**Student:** I have an amorphous film with a few crystals in it. The crystals grow faster, so they end up owning the surface. Why does that need a derivation?

**Lecturer:** Because "faster" doesn't yet say how much surface is left amorphous at a given thickness. Let me state the premises.

1. The substrate is flat. The amorphous surface stays flat and rises by $g_a$ per cycle.
2. All crystals start at cycle zero, as points on the substrate. No crystal starts later.
3. The exposed surface of a crystal advances along its own normal by $g_c$ per cycle, equally in all directions, with $g_c>g_a$.
4. The starting points form a homogeneous Poisson pattern of density $N$: disjoint regions are independent, and a small area $\delta$ holds a point with probability $N\delta+o(\delta)$.
5. Buried material keeps the structure with which it was deposited.

Both rates are constant, and I treat the cycle number $n$ as continuous. The amorphous thickness is $h=g_a n$. The quantity we want is $\phi(h)$, the amorphous fraction of the surface as seen in projection from above.

**Student:** Premise 3 bothers me. If the crystals are cubic, doesn't symmetry already make the growth equal in all directions?

**Lecturer:** No. Take a unit normal with components $n_x,n_y,n_z$ along the cube axes and a rate proportional to $1+\epsilon(n_x^4+n_y^4+n_z^4)$, with $\epsilon>0$. Exchanging axes or reversing their signs leaves it unchanged, so it has cubic symmetry. Yet it equals $1+\epsilon$ along a cube axis and $1+\epsilon/3$ along a body diagonal. Equal growth in all directions is therefore a separate premise.

**One crystal**

**Student:** Fine. One crystal, then. After $n$ cycles it is a hemisphere of radius $R=g_c n$, so it covers a disc of area $\pi R^2$.

**Lecturer:** That disc is the base of the full hemisphere, and it lies at substrate level. The amorphous surface is at height $h$. What you need is the circle in which the sphere cuts that plane. If $r$ is its radius, Pythagoras gives

$$r^2+h^2=R^2 .$$

Now eliminate the cycle number. Since $n=h/g_a$, we have $R=(g_c/g_a)h$, and

$$r^2=h^2\left[\left(\frac{g_c}{g_a}\right)^2-1\right]=q\,h^2,\qquad q\equiv\left(\frac{g_c}{g_a}\right)^2-1 .$$

**Student:** But you're letting a hemisphere grow inside a solid film. Its lower flank is buried. Precursor can't reach it, so how can it keep expanding?

**Lecturer:** It doesn't, and the result doesn't need it to. Follow one ray from the starting point, at angle $\theta$ to the vertical. If the crystal grows along this ray, its tip after $m$ cycles is at height $g_c m\cos\theta$, while the amorphous surface is at $g_a m$. The tip is exposed when

$$g_c m\cos\theta>g_a m\quad\Longleftrightarrow\quad \cos\theta>\frac{g_a}{g_c}.$$

The number $m$ has cancelled. A ray that satisfies the condition is exposed at every cycle after the start, and a ray that violates it with a strict inequality is below the amorphous surface at every such cycle.

**Student:** So the actual crystal isn't a hemisphere?

**Lecturer:** Its exposed surface is a spherical cap. Its buried boundary is a cone with half-angle $\theta_0$, where $\cos\theta_0=g_a/g_c$. At height $h$ the cone has radius

$$h\tan\theta_0=h\sqrt{\frac{1}{\cos^2\theta_0}-1}=h\sqrt{\left(\frac{g_c}{g_a}\right)^2-1},$$

which is the same $r$. The hemisphere is a construction that gives the right cap, and its buried flank is never used.

**Student:** Could the crystal spread sideways over the amorphous surface faster than that? The edge of the cap is a fresh place to grow from.

**Lecturer:** Check the motion of the edge. There the crystal surface has a normal tilted by $\theta_0$ from the vertical. Let the edge move outward by $v$ per cycle. It also rises by $g_a$ per cycle, because it stays on the amorphous surface. The component of this motion along the crystal's normal must equal $g_c$:

$$v\sin\theta_0+g_a\cos\theta_0=g_c .$$

Insert $\cos\theta_0=g_a/g_c$ and $\sin\theta_0=\sqrt{g_c^2-g_a^2}/g_c$:

$$v=\frac{g_c-g_a^2/g_c}{\sqrt{g_c^2-g_a^2}/g_c}=\sqrt{g_c^2-g_a^2}.$$

Multiplying by $n=h/g_a$ returns $r=h\sqrt q$. The edge moves as the intersection circle does.

**Student:** I would have guessed $v=g_c-g_a$, the excess growth rate.

**Lecturer:** That is the rate at which the top of the cap pulls away from the amorphous surface, a vertical distance. The edge moves sideways, and

$$\frac{\sqrt{g_c^2-g_a^2}}{g_c-g_a}=\sqrt{\frac{g_c+g_a}{g_c-g_a}}>1 .$$

The sideways motion is thus the faster of the two.

**Many crystals**

**Student:** Then I can finish it. There are $N$ crystals per area and each covers $\pi r^2$, so the amorphous fraction is $1-\pi N r^2$.

**Lecturer:** What happens when $\pi N r^2$ exceeds one?

**Student:** The fraction becomes negative. So the discs overlap, and I've counted the shared area more than once. But overlap brings a worse problem. Two crystals that meet block each other. Why should I be allowed to draw complete discs through one another?

**Lecturer:** Because we only ask whether a place is crystalline, and the nearest starting point settles that. Let $P$ be a place in projection, $S$ its nearest starting point and $S'$ any other. Take a place $X$ on the straight segment from $S$ to $P$. By the triangle inequality,

$$|X-S'|\ge |P-S'|-|P-X|\ge |P-S|-|P-X|=|X-S| .$$

The last equality holds because $X$ lies on the segment. So $S$ is at least as near to $X$ as any other starting point is.

**Student:** That is a statement in the plane. The crystals grow in three dimensions.

**Lecturer:** Add the height. A point at height $z$ above $X$ is at distance $\sqrt{|X-S|^2+z^2}$ from $S$ and $\sqrt{|X-S'|^2+z^2}$ from $S'$. The order is unchanged. All crystals start together and grow at the same rate, so no other crystal reaches any point of the ray from $S$ before the crystal of $S$ does. The ray towards the surface above $P$ isn't blocked.

**Student:** And if the nearest starting point is too far away?

**Lecturer:** Then all the others are too. If $|P-S|>r$, no disc of radius $r$ around any starting point contains $P$, and the surface there is still amorphous. If $|P-S|<r$, the crystal of $S$ has already arrived. Hence

$$P\ \text{is amorphous}\quad\Longleftrightarrow\quad\text{no starting point lies within } r \text{ of } P,$$

apart from the circles $|P-S|=r$, which have no area. Collisions decide which crystal owns a place, but they don't change whether the place is crystalline.

**Student:** So I need the probability that a disc of area $a=\pi r^2$ around $P$ is empty.

**Lecturer:** Yes. Cut the disc into $k$ cells of equal area $a/k$. By premise 4 each is empty with probability $1-Na/k+o(1/k)$, and the cells are independent. The disc is empty when every cell is empty, so the probabilities multiply:

$$p_0=\lim_{k\to\infty}\left[1-\frac{Na}{k}+o\!\left(\frac1k\right)\right]^k=e^{-Na}.$$

The limit follows from the logarithm: $k\ln[1-Na/k+o(1/k)]\to -Na$.

**Student:** That's a probability at one place. I asked about an area fraction on one film.

**Lecturer:** Let $I(P)$ be one if $P$ is amorphous and zero otherwise. Over a window of area $A$ the amorphous fraction is the average of $I$. Its expectation is the average of $p_0$, and $p_0$ is the same at every $P$. So the expected fraction equals $p_0$.

**Student:** Expected, but my film is a single sample.

**Lecturer:** Then bound the scatter. Two places farther apart than $2r$ have disjoint discs, so their values of $I$ are independent and their covariance is zero. For closer places the covariance is at most $1/4$, because a variable that takes the values zero and one has a variance of at most $1/4$. For each place, the partners within $2r$ fill an area of at most $\pi(2r)^2$. Therefore

$$\operatorname{Var}(\text{fraction})\le\frac{1}{A^2}\,A\,\pi(2r)^2\,\frac14=\frac{\pi r^2}{A}.$$

At fixed $r$ this goes to zero as the window grows. On a large film the fraction converges in probability to $p_0$.

**The result**

**Student:** So I insert $a=\pi r^2=\pi q h^2$.

**Lecturer:** And you have

$$\boxed{\phi(h)=\exp\left\{-\pi N h^2\left[\left(\frac{g_c}{g_a}\right)^2-1\right]\right\}}$$

**Student:** Let me attack it. If the two rates approach each other, $q\to0$ and $\phi\to1$ at fixed $h$. The crystals gain nothing, good. But if $g_c<g_a$, then $q<0$ and $\phi>1$. Your formula breaks.

**Lecturer:** It has left its premises. For $g_c<g_a$ the top of the hemisphere, at $g_c n$, is below the amorphous surface at $g_a n$. There is no intersection circle, and the step $r^2=R^2-h^2$ has no real solution for $r$. Such crystals are buried and $\phi=1$.

**Student:** Next attack. My first estimate was $1-\pi N r^2$. Was it worthless?

**Lecturer:** It is the expansion of the exponential to first order in $\pi N r^2$. It also holds for a different pattern. Put the starting points on a square lattice with spacing $N^{-1/2}$. While $2r<N^{-1/2}$, no discs overlap and the fraction is $1-\pi N r^2$. The exponential therefore depends on the random positions in premise 4.

**Student:** Can I get the exponential without the cells? I'd trust it more if it came out twice.

**Lecturer:** Follow the loss of amorphous surface. When $h$ grows by $dh$, each disc gains a ring of area $2\pi r\,dr=2\pi q h\,dh$. A place changes from amorphous to crystalline if a starting point lies in the ring of this area around it and none lies in the disc inside the ring. The two regions are disjoint, so the probabilities multiply:

$$d\phi=-\left(N\,2\pi q h\,dh\right)\phi .$$

With $\phi(0)=1$, integration gives $\ln\phi=-\pi N q h^2$, the same law.

**Student:** And what does it say about the inside of the film? I could cut it parallel to the substrate.

**Lecturer:** Take a slice at height $z\le h$. By premise 5 the material there kept the structure it had when deposited. Above a place at distance $d$ from its nearest starting point, the film is amorphous up to the height $d/\sqrt q$, where the cone passes, and crystalline above it. The slice is amorphous at that place exactly when $z<d/\sqrt q$, or $d>z\sqrt q$. That is the earlier condition with $h$ replaced by $z$. So the amorphous fraction of the slice is $\phi(z)$.

**Student:** Then the average height at which a place is taken over should follow too.

**Lecturer:** Since $\phi(z)$ is the probability that the takeover height exceeds $z$, its mean is

$$\bar h=\int_0^\infty e^{-\pi N q z^2}\,dz=\frac{1}{2\sqrt{Nq}} .$$

Setting $\phi=1/2$ gives the thickness at which half the projected surface has been taken over:

$$h_{1/2}=\sqrt{\frac{\ln2}{\pi N q}} .$$

Both scale as $N^{-1/2}$, so four times as many crystals halve these thicknesses.

**Student:** One last objection. The caps are curved. If I count real surface area, is $\phi$ still the amorphous share?

**Lecturer:** No, and one isolated cap shows it. Its real area is $2\pi R(R-h)$, while its projected area is $\pi(R^2-h^2)=\pi(R-h)(R+h)$. The ratio is $2R/(R+h)$, which is greater than one because $R>h$. The crystals have a larger share of the real area than of the projected area. The boxed result refers to the projected area.

**Cubic crystals in amorphous In₂O₃**

**Student:** Give me numbers, then.

**Lecturer:** Take a model film of amorphous In₂O₃ with cubic In₂O₃ crystals, grown for 800 cycles. I assume $g_a=$ 0.1 nm and $g_c=$ 0.12 nm per cycle, and a crystal density $N=$ 10¹⁰ cm$^{-2}$. The results belong to this model.

**Student:** The amorphous thickness is $h=g_a n=$ 80 nm, and the cap radius is $R=g_c n=$ 96 nm. The rate factor is $q=$ 0.440.

**Lecturer:** Then each crystal, taken alone, covers a disc of radius $r=h\sqrt q=$ 53.1 nm. The mean number of starting points within $r$ of a place is $\pi N r^2=$ 0.885, and

$$\phi=e^{-\pi N r^2}.$$

This gives an amorphous fraction of 0.413.

**Student:** My two shortcuts would have given 0.0553 with the full base disc $\pi R^2$ in the exponent, and 0.115 with overlap ignored.

**Lecturer:** Both are too low. The first counts area that the amorphous film has buried, and the second counts shared area repeatedly. Half the projected surface is taken over at $h_{1/2}=$ 70.8 nm, and the mean takeover height is $\bar h=$ 75.4 nm. At 80 nm the film is past both, and the crystals hold a fraction 0.587 of the projected surface.

The amorphous thickness $h$ is varied in the plot, with $g_a=$ 0.1 nm and $g_c=$ 0.12 nm per cycle and $N=$ 10¹⁰ cm$^{-2}$ held fixed, and your two shortcuts are drawn beside the full result. Ignoring overlap does little harm in a thin film, but that curve then drops away from $\phi$ and turns negative beyond 85.1 nm. The curve for the full base disc falls too steeply from the start.

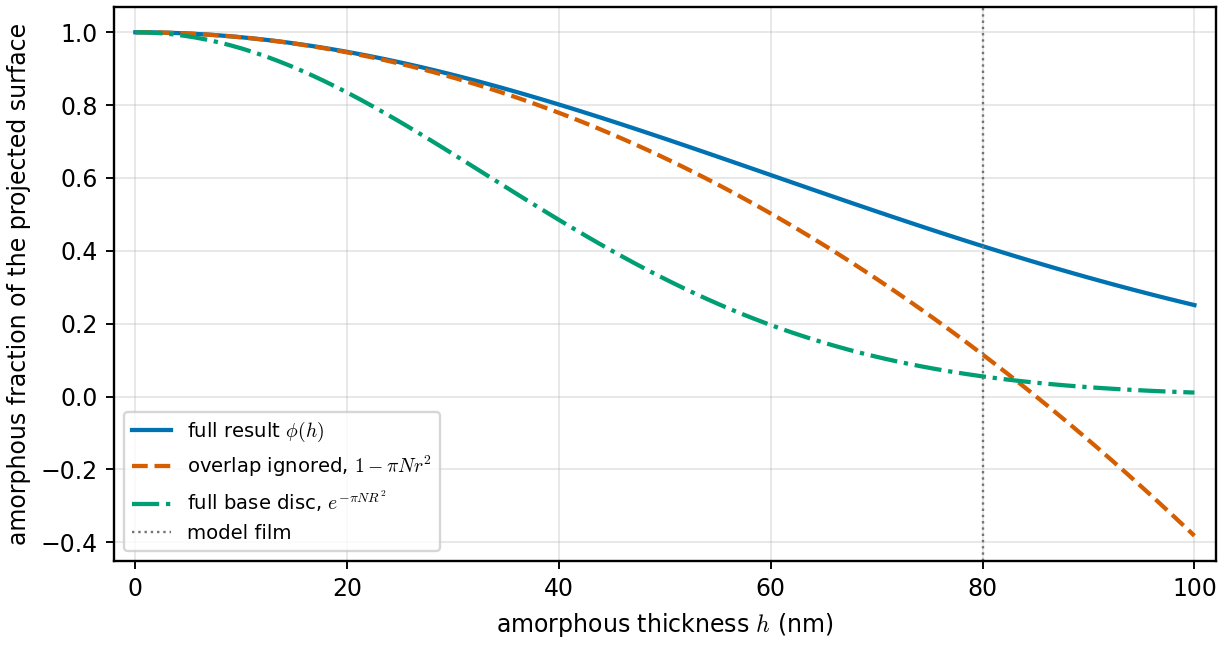

